# Reading a Ge hole contact from its thermopower

## The data

A point contact in the hole gas of a Ge quantum well joins a hot and a cold reservoir. A positive gate voltage $V_g$ depletes the holes. The mean temperature is $T$ = 2.00 ± 0.02 K, and the temperature difference $\Delta T=T_{hot}-T_{cold}$ is unknown. The thermovoltage $u=V_{cold}-V_{hot}$ is read at zero current, so the thermopower is $S=u/\Delta T$. The readings below were made for this exercise and rounded as data are. Conductance is in units of $G_0=2e^2/h$, with $e>0$.

| Reading | $G/G_0$ | $V_g$ (mV) | $u$ (µV) |
|---|---|---|---|
| third half-step | 5/2 | 724.1 | 2.37 |
| second half-step | 3/2 | 770.0 | 4.01 |
| local maximum of $u$ beside it | not read | not read | 4.17 |
| first half-step | 1/2 | 820.0 | not read |
| tail point A | far below 1/2 | 838.0 | 53.4 |
| tail point B | far below 1/2 | 852.0 | 88.9 |

The standard errors are $\sigma_V$ = 0.1 mV for each gate voltage, $\sigma_s$ = 0.03 µV for $u$ at the steps (setting the conductance included), and $\sigma_t$ = 0.5 µV for $u$ in the tail. All errors are taken as independent.

**Your task:** find $\Delta T$, the gate lever arm $\alpha$ and the two subband spacings.

## Step 1: from current to thermopower

Count hole energy $\varepsilon$ downward into the valence band, so that holes carry charge $+e$. The model has these premises:

- Transport is coherent and linear in $\Delta T$ and in the voltage.
- Each subband is twofold degenerate and transmits fully above its edge $\varepsilon_n$, and not at all below it.
- The spacings are much larger than $k_BT$.
- The gate moves all edges together: $\varepsilon_n-\mu=\alpha e(V_g-V_n)$.

The current from hot to cold is

$$I=\frac{2e}{h}\int d\varepsilon\,\sum_n\theta(\varepsilon-\varepsilon_n)\,[f_{hot}-f_{cold}].$$

To first order, the bracket is $(-\partial f/\partial\varepsilon)\,[-eu+(\varepsilon-\mu)\Delta T/T]$.

**Predict:** which sign must $u$ have if the holes that pass lie above $\mu$ on average?

Setting $I=0$ makes $eu$ equal to the mean of $\varepsilon-\mu$ over the transmitted holes, times $\Delta T/T$. Hence $u$ is positive. With $x_n=(\varepsilon_n-\mu)/k_BT$ and $f(x)=1/(1+e^x)$, integration by parts gives

$$S=\frac{k_B}{e}\,\frac{\sum_n h(x_n)}{\sum_n f(x_n)},\qquad h(x)=x f(x)+\ln(1+e^{-x}).$$

The denominator is $G/G_0$. Since $h\to0$ for $x\to\pm\infty$, $S$ vanishes on a plateau with at least one open subband.

## Step 2: the half-step value

**Predict:** what is $S$ when $N$ subbands are fully open and the next edge sits at $\mu$?

The open subbands add $N$ to the denominator and nothing to the numerator. The edge at $x=0$ adds $1/2$ and $\ln2$. Therefore

$$S_{N+1/2}=\frac{k_B}{e}\,\frac{\ln2}{N+1/2},$$

where $(k_B/e)\ln2$ = 59.7 µV/K. For electrons, the charge $-e$ reverses the sign.

Write $b=k_B\Delta T/e$ and $a_N=\ln2/(N+1/2)$. The model then reads $u_N=a_N b$, and least squares over $N=1,2$ gives

$$b=\frac{\sum a_Nu_N}{\sum a_N^2},\qquad \sigma_b=\frac{\sigma_s}{\sqrt{\sum a_N^2}}.$$

The result is $b$ = 8.64 ± 0.056 µV, hence $\Delta T=eb/k_B$ = 100 ± 0.65 mK. Both fitted half-step values agree with their readings within $\sigma_s$.

## Step 3: is the half-step the summit?

**Predict:** does the maximum of $S$ lie at $x=0$?

Let $x$ belong to the opening subband. Because $h'=xf'$,

$$\frac{d}{dx}\,\frac{h}{N+f}=\frac{f'\,[Nx-\ln(1+e^{-x})]}{(N+f)^2}.$$

Since $f'<0$, the slope is positive at $x=0$, so the summit lies at $x^*>0$, slightly towards the lower plateau. For $N\ge1$ the bracket vanishes once, at $Nx^*=\ln(1+e^{-x^*})$. Inserting this into $h/(N+f)$ gives the summit value $S^*=(k_B/e)x^*$. For $N=1$, $y=e^{x^*}$ obeys $y^2=y+1$, so

$$S^*=\frac{k_B}{e}\ln\frac{1+\sqrt5}{2}.$$

The fitted $b$ predicts a maximum of 4.16 µV, against the reading of 4.17 µV. The half-step value would be 3.99 µV, which the reading exceeds by more than three combined standard errors. If $\Delta T$ were inferred from the $N=1$ step alone, mistaking the maximum for the half-step value would raise it by a factor 1.04.

## Step 4: the tail supplies the lever arm

**Predict:** for $N=0$ the bracket in Step 3 is negative for every $x$. What does $S$ do as the contact closes?

It keeps rising. With $y=e^{-x}$,

$$\frac{eS}{k_B}=x+\frac{(1+y)\ln(1+y)}{y}=x+1+\frac1y\int_0^y\ln(1+t)\,dt.$$

Since $0<\ln(1+t)<t$, the last term lies between 0 and $e^{-x}/2$. Dropping it leaves

$$S\simeq\frac{\varepsilon_1-\mu}{eT}+\frac{k_B}{e},\qquad u\simeq b\,(x+1).$$

At A this gives $x$ = 5.18, and the dropped term is at most about 0.024 µV, below $\sigma_t$.

Let $D=u_B-u_A$ and $W=V_B-V_A$. Since $x$ changes by $\alpha eW/k_BT$ between the points,

$$\alpha=\frac{k_BT}{e}\,\frac{D}{bW}.$$

**Predict:** which reading limits $\alpha$?

The factors $T$, $D$, $b$ and $W$ are independent and have exponents $\pm1$, so their relative variances add to first order. Each difference contains two independent readings. Hence

$$\left(\frac{\sigma_\alpha}{\alpha}\right)^2=\left(\frac{\sigma_T}{T}\right)^2+\left(\frac{\sigma_b}{b}\right)^2+\frac{2\sigma_t^2}{D^2}+\frac{2\sigma_V^2}{W^2}.$$

This gives $\alpha$ = 0.0506 ± 0.0013. The tail thermovoltages supply more than half of the variance.

## Step 5: the spacings

At each half-step an edge crosses $\mu$, so the half-step gate voltages are $V_1$, $V_2$ and $V_3$. Then

$$\varepsilon_{n+1}-\varepsilon_n=\alpha e\,(V_n-V_{n+1}),$$

with relative variance $(\sigma_\alpha/\alpha)^2+2\sigma_V^2/(V_n-V_{n+1})^2$. The results are

- $\varepsilon_2-\varepsilon_1$ = 2.53 ± 0.064 meV
- $\varepsilon_3-\varepsilon_2$ = 2.32 ± 0.059 meV

The two spacings share the error of $\alpha$, which cancels from their ratio.

## Step 6: test the model with the first half-step

**Predict:** at what thermovoltage does the straight tail line, extended, reach $V_1$?

At $x=0$ the line has the value $u=b$. With $q=(u_A-b)/D$, the extrapolated edge is $V_1=V_A-qW$. Differentiating with respect to each reading gives

$$\sigma_1^2=[(1+q)^2+q^2]\left(\sigma_V^2+\frac{W^2\sigma_t^2}{D^2}\right)+\frac{W^2\sigma_b^2}{D^2}.$$

The tail yields 820.3 ± 0.6 mV, which agrees with the conductance reading of 820.0 mV within the combined error. Omitting the term $k_B/e$ from the tail law would put the edge at 816.9 mV, more than three combined standard errors away.

The full thermovoltage for $N=0$ is compared with the straight tail line through A and B as the gate voltage varies, with $T$ = 2.00 K, $b$ = 8.64 µV, and the full curve's edge placed at the tail value of $V_1$. The two merge in the tail and part near the edge, where the full curve bends and stays positive. The extended line crosses $u=b$ close to the conductance reading of $V_1$, and reaches zero only further left, at 816.9 mV.

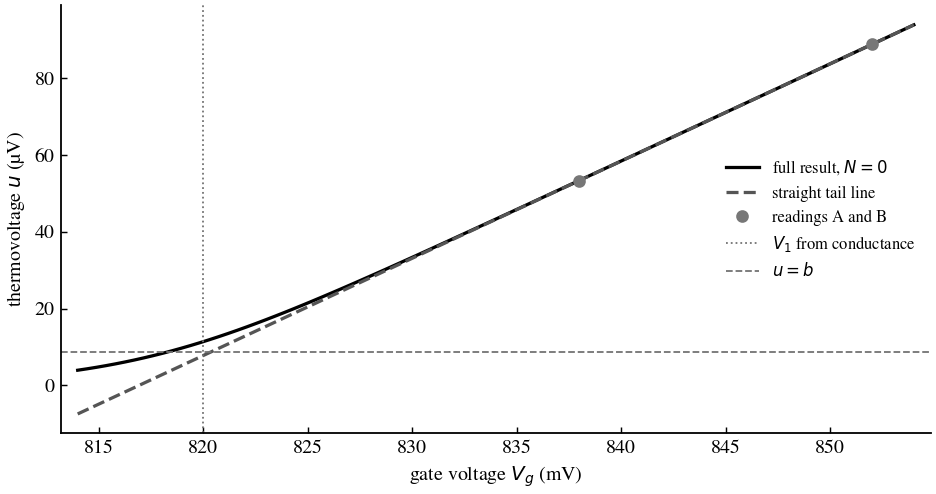

The sizes of the spacings and of $\Delta T/T$ can be checked too. The spacings are 14.7 and 13.5 times $k_BT$, and $\Delta T/T$ is 0.050. Keeping the neighbouring subbands in the sum of Step 1 changes the half-step value for $N=1$ by a relative 3.9 × 10⁻⁵.